# Quantum eraser in two coupled electronic Mach–Zehnder interferometers

## Problem

Two electronic Mach–Zehnder interferometers in GaAs carry one electron each. The signal interferometer S has arms $|1\rangle,|2\rangle$, and the marker interferometer D has arms $|a\rangle,|b\rangle$. The model rests on these premises.

1. No electron tunnels between S and D, so each is labelled by its interferometer. Spin is a spectator and there is no environment. The state space is $\mathbb C^2\otimes\mathbb C^2$, the smallest that holds two paths and two orthogonal marker states.
2. The entrance splitters prepare $(|1\rangle+|2\rangle)/\sqrt2$ and $(|a\rangle+|b\rangle)/\sqrt2$.
3. Arms 2 and $b$ run side by side at separation $r$ over a length $L$. The electrons traverse this section simultaneously, as point charges of speed $v$. All arms lie at depth $z$ below a grounded plane, in a uniform dielectric. The interaction acts in this section, is zero elsewhere, and leaves the shape and timing of the wave packets unchanged.
4. After the coupling section, arm 2 acquires the factor $e^{i\varphi}$ and arm $b$ the factor $e^{i\theta}$. Both phases are set by magnetic fluxes, with $v$, the geometry and the interaction held fixed.
5. The exit splitter of S is balanced, and that of D has a real mixing angle $\beta$. Their matrices, with rows for the output ports $+,-$ and columns for the arms, are

$$B_S=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix},\qquad B_D=\begin{pmatrix}\cos\frac\beta2&\sin\frac\beta2\\ \sin\frac\beta2&-\cos\frac\beta2\end{pmatrix}.$$

6. Ideal projective detectors record the ports $s=\pm1$ of S and $m=\pm1$ of D. The ports of S play the part of the screen. The visibility of a pattern is $V=(P_{\max}-P_{\min})/(P_{\max}+P_{\min})$, with the extrema taken over $\varphi$.

The assumed model parameters are $r$ = 300 nm, $z$ = 100 nm, $v$ = 100 nm/ps and an area $A$ = 50 µm² enclosed by S. For the relative permittivity the model adopts the compiled static value of GaAs, $\varepsilon$ = 12.87 (300 K; Rakita 2019). All numerical results belong to this model.

**(a)** Find the state after the coupling section and the shortest length $L_\pi$ that makes the marker states orthogonal.

**(b)** Find the joint probabilities $P(s,m)$ and the unconditional visibility. Evaluate the latter for $L$ = 2 µm.

**(c)** For $L=L_\pi$, find the settings of D that reveal the path and those that erase it.

**(d)** Sort the signal counts by $m$ for the length given in (b), with $\beta=0$.

**(e)** Show that the joint probabilities do not depend on the order of the two detections.

**(f)** Compare with the result for arbitrary marker states.

## Solution

### (a) The entangled state

By the method of images, each electron sees the other at distance $r$ and the other's opposite image charge at distance $\sqrt{r^2+4z^2}$. The energy of an electron in the field of its own image is the same in every arm and contributes a global phase. The pair energy is

$$E_{\rm int}=\frac{e^2}{4\pi\varepsilon\varepsilon_0}\left(\frac1r-\frac1{\sqrt{r^2+4z^2}}\right).$$

It acts for the time $L/v$ on the component $|2\rangle|b\rangle$, which is multiplied by $e^{-i\gamma}$ with

$$\gamma=\frac{E_{\rm int}L}{\hbar v}.$$

The other three components are unchanged. Collecting terms by the arm of S gives

$$|\Psi\rangle=\frac{|1\rangle|d_1\rangle+|2\rangle|d_2\rangle}{\sqrt2},\tag{1}$$

$$|d_1\rangle=\frac{|a\rangle+|b\rangle}{\sqrt2},\qquad |d_2\rangle=\frac{|a\rangle+e^{-i\gamma}|b\rangle}{\sqrt2}.$$

The overlap of the marker states is

$$\langle d_1|d_2\rangle=\frac{1+e^{-i\gamma}}2=e^{-i\gamma/2}\cos\frac\gamma2.\tag{2}$$

Its first zero lies at $\gamma=\pi$, so $L_\pi=\pi\hbar v/E_{\rm int}$.

**Result:** $E_{\rm int}$ = 0.0626 meV and $L_\pi$ = 3.30 µm, which corresponds to an interaction time of 33.0 ps.

### (b) Joint probabilities and unconditional visibility

Absorb the arm phases and exit splitters into the measurement vectors. A count in port $s$ projects the state (1) onto

$$|u_s\rangle=\frac{|1\rangle+s\,e^{-i\varphi}|2\rangle}{\sqrt2},$$

and a count in port $m$ projects it onto one of

$$|w_+\rangle=\cos\tfrac\beta2\,|a\rangle+e^{-i\theta}\sin\tfrac\beta2\,|b\rangle,\qquad |w_-\rangle=\sin\tfrac\beta2\,|a\rangle-e^{-i\theta}\cos\tfrac\beta2\,|b\rangle.$$

The kets carry $e^{-i\varphi}$ and $e^{-i\theta}$ because the bras must supply the factors of premise 4. The marker projectors are

$$\Pi_m=|w_m\rangle\langle w_m|=\frac{1+mN}2,\qquad N=\begin{pmatrix}\cos\beta&e^{i\theta}\sin\beta\\ e^{-i\theta}\sin\beta&-\cos\beta\end{pmatrix}.$$

Projecting on the signal port leaves the unnormalised marker vector

$$\langle u_s|\Psi\rangle=\tfrac12\left(|d_1\rangle+s\,e^{i\varphi}|d_2\rangle\right).\tag{3}$$

The Born rule then gives

$$P(s,m)=\tfrac14\Big[\langle d_1|\Pi_m|d_1\rangle+\langle d_2|\Pi_m|d_2\rangle+2s\,\mathrm{Re}\big(e^{i\varphi}\langle d_1|\Pi_m|d_2\rangle\big)\Big].$$

Write $\varphi'=\varphi-\gamma/2$ and $\theta'=\theta-\gamma/2$. The required matrix elements are

$$\langle d_1|N|d_1\rangle=\sin\beta\cos\theta,\qquad \langle d_2|N|d_2\rangle=\sin\beta\cos(\theta-\gamma),$$

$$\langle d_1|N|d_2\rangle=e^{-i\gamma/2}\left(\sin\beta\cos\theta'+i\cos\beta\sin\tfrac\gamma2\right).$$

Insert these and (2), and use $\cos\theta+\cos(\theta-\gamma)=2\cos\frac\gamma2\cos\theta'$:

$$\begin{aligned}P(s,m)=\tfrac14\Big[&1+s\cos\tfrac\gamma2\cos\varphi'+m\cos\tfrac\gamma2\sin\beta\cos\theta'\\&+sm\left(\sin\beta\cos\theta'\cos\varphi'-\sin\tfrac\gamma2\cos\beta\sin\varphi'\right)\Big].\end{aligned}\tag{4}$$

Summing over $m$ removes every term that contains $\beta$ or $\theta$:

$$P(s)=\tfrac12\left[1+s\cos\tfrac\gamma2\cos\left(\varphi-\tfrac\gamma2\right)\right],\qquad V=\left|\cos\tfrac\gamma2\right|=|\langle d_1|d_2\rangle|.\tag{5}$$

The unsorted signal counts are therefore independent of the settings of D.

By the Aharonov–Bohm relation, $\varphi$ changes by $2\pi$ when the flux through S changes by $h/e$. The period of the pattern in the perpendicular magnetic field is thus $\Delta B=h/(eA)$.

**Result:** for $L$ = 2 µm, $\gamma$ = 1.90 rad and $V$ = 0.580. The field period is 0.0827 mT. For $L=L_\pi$ the visibility is zero.

### (c) Orthogonal markers: path readout and erasure

At $\gamma=\pi$ the marker states are $|d_{1,2}\rangle=(|a\rangle\pm|b\rangle)/\sqrt2$. With $\cos\varphi'=\sin\varphi$, $\sin\varphi'=-\cos\varphi$ and $\cos\theta'=\sin\theta$, equation (4) becomes

$$P(s,m)=\tfrac14\left[1+sm\left(\cos\beta\cos\varphi+\sin\beta\sin\theta\sin\varphi\right)\right].\tag{6}$$

**Path readout.** For $\beta=\pi/2$ and $\theta=0$, the measurement vectors are $|w_+\rangle=|d_1\rangle$ and $|w_-\rangle=|d_2\rangle$. The outcome $m$ then identifies the arm of S. Equation (6) gives $P(s,m)=1/4$, so neither sorted pattern has fringes.

**Erasure.** Define the orthonormal pair

$$|f_m\rangle=\frac{|d_1\rangle+m\,e^{i\chi}|d_2\rangle}{\sqrt2}.\tag{7}$$

Since $|\langle f_m|d_1\rangle|^2=|\langle f_m|d_2\rangle|^2=1/2$, an outcome in this basis is equally likely for either path. In terms of the arms of D,

$$|f_+\rangle=e^{i\chi/2}\left(\cos\tfrac\chi2\,|a\rangle-i\sin\tfrac\chi2\,|b\rangle\right),\qquad |f_-\rangle=e^{i\chi/2}\left(-i\sin\tfrac\chi2\,|a\rangle+\cos\tfrac\chi2\,|b\rangle\right).$$

Up to overall phases these are the vectors $|w_\pm\rangle$ for $\theta=\pi/2$ and $\beta=\chi$. The eraser phase $\chi$ is thus set by the mixing angle of the exit splitter of D. Equation (6) gives

$$P(s,m)=\tfrac14\left[1+sm\cos(\varphi-\chi)\right].\tag{8}$$

Each marker outcome has $P(m)=1/2$. The conditional patterns in the signal port $s=+1$ are therefore

$$P(+|m)=\tfrac12\left[1+m\cos(\varphi-\chi)\right].$$

**Result:** $m=+1$ selects fringes and $m=-1$ selects antifringes, both of unit visibility. They are displaced by $\pi$ in phase, or 0.0414 mT in field. The two joint probabilities add up to $1/2$ at every $\varphi$. For $\chi=\pi/3$:

| $\varphi$ | $P(+,+)$ | $P(+,-)$ | Sum |
|---|---|---|---|
| $0$ | 0.375 | 0.125 | 0.500 |
| $\pi/3$ | 0.500 | 0 | 0.500 |
| $2\pi/3$ | 0.375 | 0.125 | 0.500 |
| $\pi$ | 0.125 | 0.375 | 0.500 |
| $4\pi/3$ | 0 | 0.500 | 0.500 |
| $5\pi/3$ | 0.125 | 0.375 | 0.500 |

### (d) Non-orthogonal markers

For $\beta=0$ the detector of D distinguishes arm $a$ from arm $b$. Equation (4) reduces to $P(s,m)=\frac14[1+s\cos(\varphi'+m\gamma/2)]$, that is,

$$P(s,+)=\tfrac14\left[1+s\cos\varphi\right],\qquad P(s,-)=\tfrac14\left[1+s\cos(\varphi-\gamma)\right].$$

Both sorted patterns have unit visibility, and their relative displacement is $\gamma$. Their sum is (5), which is flat if and only if $\gamma$ is an odd multiple of $\pi$.

Each sorted pattern falls to zero, but the two do so at different phases, and their sum keeps fringes of the reduced visibility 0.580. The curves show $P(+,+)$, $P(+,-)$ and their sum against $\varphi$ for $\beta=0$ and $L$ = 2 µm, where the sorted maxima lie $\gamma$ = 1.90 rad apart. At $L=L_\pi$ the displacement would reach $\pi$ and the sum would flatten to the horizontal line at $1/2$.

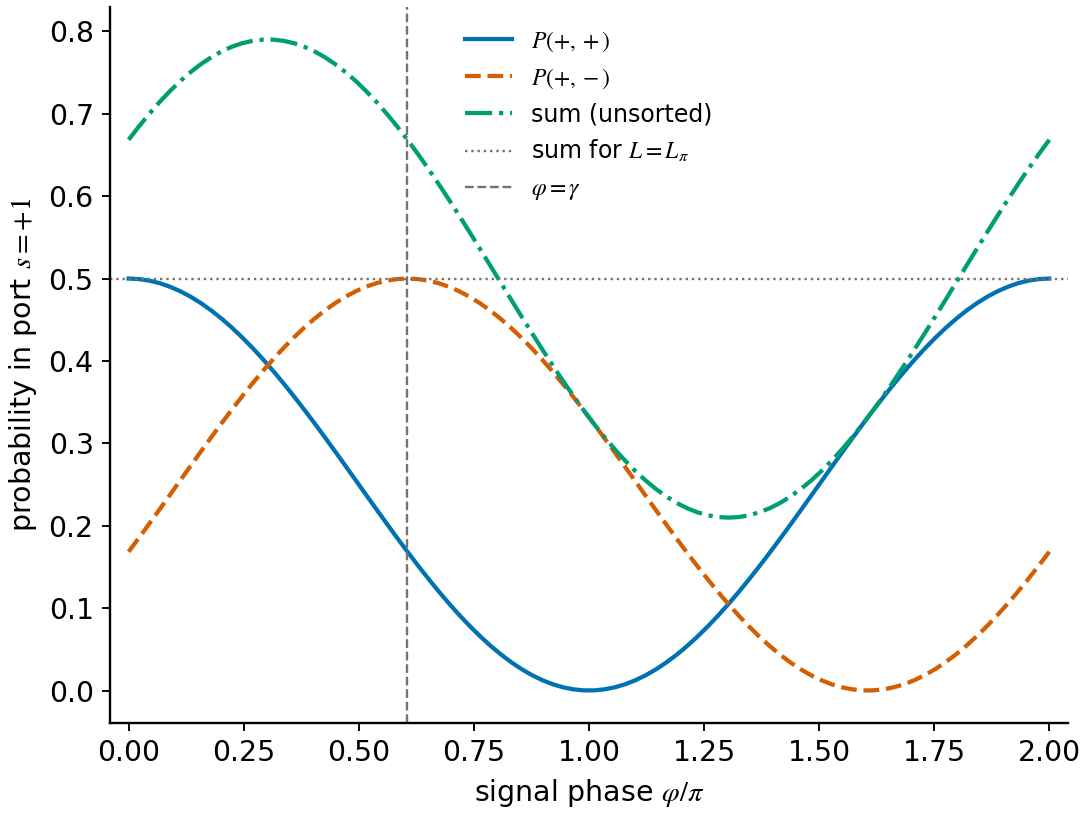

**Result:** for $L$ = 2 µm the displacement is 1.90 rad, and the sum retains the visibility 0.580.

| $\varphi$ | $P(+,+)$ | $P(+,-)$ | Sum |
|---|---|---|---|
| $0$ | 0.500 | 0.168 | 0.668 |
| $\pi/3$ | 0.375 | 0.414 | 0.789 |
| $2\pi/3$ | 0.125 | 0.495 | 0.620 |
| $\pi$ | 0 | 0.332 | 0.332 |
| $4\pi/3$ | 0.125 | 0.086 | 0.211 |
| $5\pi/3$ | 0.375 | 0.005 | 0.380 |

### (e) Independence of the delay

Take $\gamma=\pi$ and the eraser basis (7), and apply the projection postulate in each order.

**Marker first.** Outcome $m$ has probability $1/2$ and leaves S in the state $(|1\rangle+m\,e^{-i\chi}|2\rangle)/\sqrt2$. Projection on $|u_s\rangle$ gives

$$P(s|m)=\tfrac14\left|1+sm\,e^{i(\varphi-\chi)}\right|^2=\tfrac12\left[1+sm\cos(\varphi-\chi)\right].$$

**Signal first.** By (3), outcome $s$ has probability $1/2$ and leaves D in the state $(|d_1\rangle+s\,e^{i\varphi}|d_2\rangle)/\sqrt2$. Projection on $|f_m\rangle$ gives

$$P(m|s)=\tfrac14\left|1+sm\,e^{i(\varphi-\chi)}\right|^2=\tfrac12\left[1+sm\cos(\varphi-\chi)\right].$$

The products $P(m)P(s|m)$ and $P(s)P(m|s)$ both equal (8).

**Arbitrary state and settings.** Let both electrons leave the coupling section at $t=0$. From then on the evolution factorises as $U_S(t)\otimes U_D(t)$. For detection times $t_S$ and $t_D$, and port projectors $p_s$ and $q_m$, define

$$\tilde p_s=U_S^\dagger(t_S)\,p_s\,U_S(t_S)\otimes1,\qquad \tilde q_m=1\otimes U_D^\dagger(t_D)\,q_m\,U_D(t_D).$$

The projection postulate gives the joint probability $\|\tilde q_m\tilde p_s\Psi\|^2$ for $t_S<t_D$ and $\|\tilde p_s\tilde q_m\Psi\|^2$ for $t_D<t_S$. The two projectors act on different factors and commute, so in either order

$$P(s,m)=\langle\Psi|\tilde p_s\tilde q_m|\Psi\rangle.\tag{9}$$

Because $\sum_m\tilde q_m=1$, the signal distribution is independent of $U_D$. This includes a setting of $\beta$ chosen after the signal electron has been counted.

**Numbers.** Let the signal detector lie 5 µm beyond the coupling section, so that $t_S$ = 50 ps. A marker path of 2 µm gives $t_D$ = 20 ps, before the signal count. Lengthening both arms of D at fixed $\theta$, to a total path of 25 µm, gives $t_D$ = 250 ps, after the signal count. If the two arms have equal energy, the added time $\tau$ = 230 ps contributes a common phase. The projector $\tilde q_m$ is then unchanged, and so are both tables.

If arm $b$ instead lies higher in energy by $\delta$ along the added length, $\theta$ is replaced by $\theta-\delta\tau/\hbar$. For $\beta=\theta=\pi/2$, equation (6) becomes

$$P(s,m)=\tfrac14\left[1+sm\cos(\delta\tau/\hbar)\sin\varphi\right].$$

An assumed $\delta$ = 0.002 meV gives a conditional visibility $|\cos(\delta\tau/\hbar)|$ = 0.766. This is a change of the measured basis, and raising $\theta$ by 0.699 rad restores unit visibility. Independence of the delay holds at fixed measured bases.

### (f) Comparison with the general statement

Let $|d_1\rangle$ and $|d_2\rangle$ in (1) be any normalised vectors in a marker space of any dimension. Equation (3) used no property of these vectors, and its squared norm is

$$P(s)=\tfrac12\left[1+s\,|\langle d_1|d_2\rangle|\cos\big(\varphi+\arg\langle d_1|d_2\rangle\big)\right].$$

Hence $V=|\langle d_1|d_2\rangle|$. Inserting the overlap (2) reproduces (5), and the model covers every visibility from 1 to 0 as $L$ runs from 0 to $L_\pi$.

For orthogonal markers, projecting (3) on (7) gives the amplitude

$$\langle u_s|\langle f_m|\Psi\rangle=\frac{1+sm\,e^{i(\varphi-\chi)}}{2\sqrt2},$$

whose squared modulus is (8). Marker states orthogonal to both $|d_1\rangle$ and $|d_2\rangle$ have zero probability, so the two-dimensional marker loses no generality. The derivation of (9) requires local evolution and local projectors after the marking, and makes no reference to the dimension.

The model and the general calculation therefore agree: the unconditional visibility is $|\langle d_1|d_2\rangle|$, and for orthogonal markers measured in the eraser basis (7), the sorted patterns are proportional to $1\pm\cos(\varphi-\chi)$, have a flat sum, and are the same for either order of detection.